# Fourier contraction rate of Gummel iteration in a current-carrying resistor

## Statement

A uniform n-type region carries a steady electron current in a field $E$. Let $V_T=k_BT/q$ be the thermal voltage, $N$ the density of ionised donors and $\varepsilon$ the permittivity, and define

$$
e=\frac{E}{V_T},\qquad g=|e|,\qquad L_D=\sqrt{\frac{\varepsilon V_T}{qN}} .
$$

One Gummel cycle solves the electron continuity equation at fixed potential, then the nonlinear Poisson equation at fixed quasi-Fermi potential. To first order in the error, it multiplies the potential error $e^{ikx}$, $k\neq0$, by

$$
G(k)=\frac{e}{(e+ik)\,(1+k^2L_D^2)} ,
$$

whose magnitude is the contraction factor

$$
\boxed{\;\rho(k)=|G(k)|=\frac{g}{\sqrt{k^2+g^2}\,\left(1+k^2L_D^2\right)}\;}
$$

For $g>0$ the factor falls as $|k|$ rises, so the longest wave converges most slowly. At fixed $g>0$ it tends to 1 as $k\to0$. At fixed $k$ it tends to $1/(1+k^2L_D^2)$ as $g\to\infty$. Both $k\ll g$ and $kL_D\ll1$ are therefore needed for a factor near 1.

## Premises and conventions

1. The problem is one-dimensional and steady. Donor density, permittivity, temperature and electron mobility $\mu$ are constant. Holes, generation and recombination are left out.
2. The charge $q$ is positive, $\phi$ is the electrostatic potential, and the local field is $-\phi'$. A prime denotes $d/dx$. With the Einstein relation, the current density is
$$J=q\mu\,(V_Tn'-n\phi').$$
3. Boltzmann statistics hold. The quasi-Fermi potential $\Phi$ is defined by
$$n=N\exp\frac{\phi-\Phi}{V_T}.$$
The choice of $N$ as reference density fixes the additive constant in $\Phi$.
4. The region is one period of length $\Lambda$. The density is periodic, and $\phi(x+\Lambda)=\phi(x)-E\Lambda$. The voltage across a period is thus held at $E\Lambda$. The mean electron density is $N$ in each continuity solve.
5. Potentials that differ by a constant are counted as equal. Errors are represented by their zero-mean part, with wavenumbers $k=2\pi j/\Lambda$ and $j$ a nonzero integer.
6. The equations are continuous in $x$, and both solves in a cycle are carried to completion.

The equations are

$$
(V_Tn'-n\phi')'=0,\qquad \varepsilon\phi''=q(n-N).
$$

They are satisfied by the uniform state $n=N$, $\phi=\Phi=-Ex$, with $J=q\mu NE$. This state is the fixed point about which the cycle is linearised.

## Proof

### Step 1: the continuity solve is well defined

Write the current potential iterate as $\phi=-Ex+u$, with periodic $u$. A periodic density that solves the continuity equation is proportional to

$$
I(x)=e^{\phi(x)/V_T}\int_x^{x+\Lambda}e^{-\phi(s)/V_T}\,ds .
$$

To verify this, differentiate and use $\phi(x+\Lambda)=\phi(x)-E\Lambda$:

$$
I'=\frac{\phi'}{V_T}I+e^{e\Lambda}-1 .
$$

Hence $V_TI'-I\phi'$ is constant, as continuity requires. A shift of $x$ by $\Lambda$ multiplies the prefactor by $e^{-e\Lambda}$ and the integral by $e^{e\Lambda}$, so $I$ is periodic. It is also positive.

The solution is unique up to scale. For $E\neq0$, two periodic solutions with the same current differ by a multiple of $e^{\phi/V_T}$. This function is not periodic, so the multiple is zero. The density is then proportional to the current. For $E=0$, the equation can be written as

$$
\left(ne^{-\phi/V_T}\right)'=\frac{J}{q\mu V_T}e^{-\phi/V_T}.
$$

Integration over a period gives $J=0$, and $n$ is a multiple of $e^{\phi/V_T}$. In both cases the prescribed mean density fixes the scale.

### Step 2: linearise the continuity equation

Put $n=N(1+\nu)$. Since $\phi'=-E+u'$,

$$
V_Tn'-n\phi'=N\left[V_T\nu'+(1+\nu)(E-u')\right].
$$

Drop the product $\nu u'$, which is of second order, and differentiate:

$$
V_T\nu''+E\nu'-u''=0 .
$$

For one Fourier component, set $u=\hat u e^{ikx}$ and $\nu=\hat\nu e^{ikx}$. Then

$$
(-k^2V_T+ikE)\hat\nu+k^2\hat u=0 .
$$

Because $k\neq0$, division by $k$ is allowed and gives

$$
V_T\hat\nu=\frac{k}{k-ie}\hat u=\frac{ik}{e+ik}\hat u .
$$

### Step 3: find the quasi-Fermi error

Write $\Phi=-Ex+w$. The definition of $\Phi$ gives

$$
w=u-V_T\ln(1+\nu)=u-V_T\nu
$$

to first order. Therefore

$$
\hat w=\left(1-\frac{ik}{e+ik}\right)\hat u=\frac{e}{e+ik}\hat u .
$$

The explicit density of Step 1 gives the same result independently. Its first-order expansion, for the zero-mean errors considered here, is

$$
w(x)=\frac{\displaystyle\int_0^\Lambda e^{et}u(x+t)\,dt}{\displaystyle\int_0^\Lambda e^{et}\,dt}.
$$

The quasi-Fermi error is thus a weighted average of the potential error. For $u=e^{ikx}$ and $e\neq0$, periodicity gives $e^{ik\Lambda}=1$, and the ratio of the integrals is

$$
\frac{(e^{e\Lambda}-1)/(e+ik)}{(e^{e\Lambda}-1)/e}=\frac{e}{e+ik}.
$$

For $e=0$ the numerator is the integral of a wave over whole periods, which vanishes, in agreement with Step 3.

### Step 4: solve the Poisson equation

The quasi-Fermi potential is now held fixed. Let the new potential be $-Ex+v$. It satisfies

$$
\varepsilon v''=qN\left[\exp\frac{v-w}{V_T}-1\right].
$$

Two periodic solutions $v_1,v_2$ must agree. Subtract their equations, multiply by $d=v_1-v_2$ and integrate over a period. The left side is $-\varepsilon\int(d')^2dx\le0$. The right side is non-negative because the exponential increases with $v$, and it is positive unless $d=0$. Hence $d=0$.

For small errors, the exponential is expanded to first order:

$$
L_D^2v''=v-w .
$$

In Fourier form this becomes

$$
(1+k^2L_D^2)\hat v=\hat w .
$$

The factor on the left is at least 1, so the linearised Poisson operator is invertible. The implicit function theorem then supplies the solution of the nonlinear equation for sufficiently small smooth $w$.

### Step 5: combine the two solves

Substitution of the quasi-Fermi error gives

$$
\hat v=\frac{1}{1+k^2L_D^2}\,\frac{e}{e+ik}\,\hat u=G(k)\hat u .
$$

Since $|e+ik|=\sqrt{g^2+k^2}$, taking the magnitude yields $\rho(k)$. This proves the stated contraction rate. $\square$

The two Fourier factors commute. A cycle that starts with the Poisson solve therefore multiplies a quasi-Fermi error by the same $G(k)$.

## Consequences

### The slowest wave and the error norm

For $g>0$ and $k>0$,

$$
-\frac{d\ln\rho}{dk}=\frac{k}{k^2+g^2}+\frac{2kL_D^2}{1+k^2L_D^2}>0 .
$$

The slowest components have $|k|=k_1=2\pi/\Lambda$. With $U=|E|\Lambda$, their factor is

$$
\rho_1=\frac{1}{\sqrt{1+(2\pi V_T/U)^2}\,\left[1+(2\pi L_D/\Lambda)^2\right]} .
$$

Let $\|u\|^2=\Lambda^{-1}\int_0^\Lambda|u|^2dx$. By Parseval's theorem, the linearised cycle obeys

$$
\|v\|^2=\sum_{k\neq0}\rho(k)^2|\hat u_k|^2\le\rho_1^2\|u\|^2 .
$$

Equality holds for an error composed of the two components $\pm k_1$. Thus $\rho_1$ is the norm of the linearised cycle on zero-mean errors.

### Zero field

At $E=0$, $G(k)=0$ for each $k\neq0$. The continuity solve makes the quasi-Fermi potential constant, and the Poisson solve then removes the first-order potential error in one cycle.

### Long waves

For $g>0$, the logarithm of the factor is

$$
-\ln\rho=\ln(1+k^2L_D^2)+\tfrac12\ln\left(1+\frac{k^2}{g^2}\right).
$$

Its long-wave form is

$$
-\ln\rho=k^2\ell^2+O(k^4),\qquad \ell^2=L_D^2+\frac{1}{2g^2}.
$$

To reduce the amplitude of the slowest component by a factor $D>1$, the linearised iteration needs

$$
M=\left\lceil\frac{\ln D}{-\ln\rho_1}\right\rceil
$$

cycles. The inequality $\ln(1+y)\le y$ for $y\ge0$ gives $-\ln\rho_1\le k_1^2\ell^2$, and hence

$$
M\ge\frac{\Lambda^2\ln D}{4\pi^2\ell^2}.
$$

At fixed field and doping, this lower bound grows as the square of the length.

### Displacement of the error

For $e\neq0$, the phase of $G(k)$ is $-\arctan(k/e)$. One cycle therefore moves the crest of a real wave of wavenumber $k>0$ by

$$
\Delta x=\frac{1}{k}\arctan\frac{k}{e}.
$$

The displacement has the sign of $E$ and tends to $V_T/E$ as $k\to0$. A long wave is damped weakly while it is shifted along the field.

## Numerical illustration: a lightly doped silicon drift region

Take a region of length $\Lambda=$ 50 µm with $U=$ 10 V across it, at 300 K. The static dielectric constant of silicon is 11.7 (compiled value, 300 K, Ioffe Institute). The ionised donor density is assumed to be 10¹⁴ cm⁻³. The region is treated as one period of the constant-mobility model above, so the rates below belong to this model.

The thermal voltage is 25.9 mV, and the field is 2.00 kV/cm. These give

- $g=$ 7.74 µm⁻¹,
- $L_D=$ 0.409 µm,
- $k_1=$ 0.126 µm⁻¹.

For the longest wave, the continuity solve contributes the factor

$$
\frac{g}{\sqrt{k_1^2+g^2}},
$$

which equals 0.999868. The Poisson solve contributes $1/(1+k_1^2L_D^2)$, which equals 0.997367. Their product is $\rho_1=$ 0.997236.

The table gives the number of cycles that reduces each component by a factor of 1000. The wavelength is $\Lambda/j$.

| Mode $j$ | Wavelength (µm) | Factor $\rho$ per cycle | Cycles |
|---|---|---|---|
| 1 | 50 | 0.997236 | 2496 |
| 10 | 5.0 | 0.781 | 28 |
| 100 | 0.50 | 0.0191 | 2 |

For the longest wave, the long-wave bound requires at least 2492 cycles before rounding up. In $\ell^2$, the screening term $L_D^2$ is 0.167 µm² and the field term $1/(2g^2)$ is 0.00835 µm². The screening term is the larger one, so at this bias the Debye length sets most of the slow decay of the longest potential error.

The contraction factor $\rho(k)$ is plotted against wavenumber for fields of 0.02, 0.2 and 2 kV/cm, with the silicon permittivity, the temperature of 300 K and the donor density of 10¹⁴ cm⁻³ held fixed; the vertical line marks $k_1$ of the region above. Each curve approaches 1 for long waves, but at a weaker field it does so only at smaller $k$. The curve for the strongest field lies close to the limit $g\to\infty$, in which only the Poisson solve damps the error.

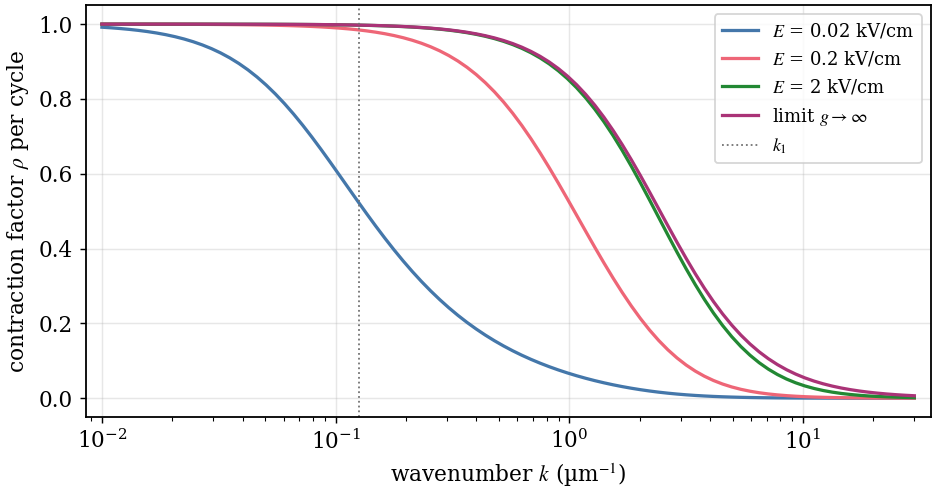

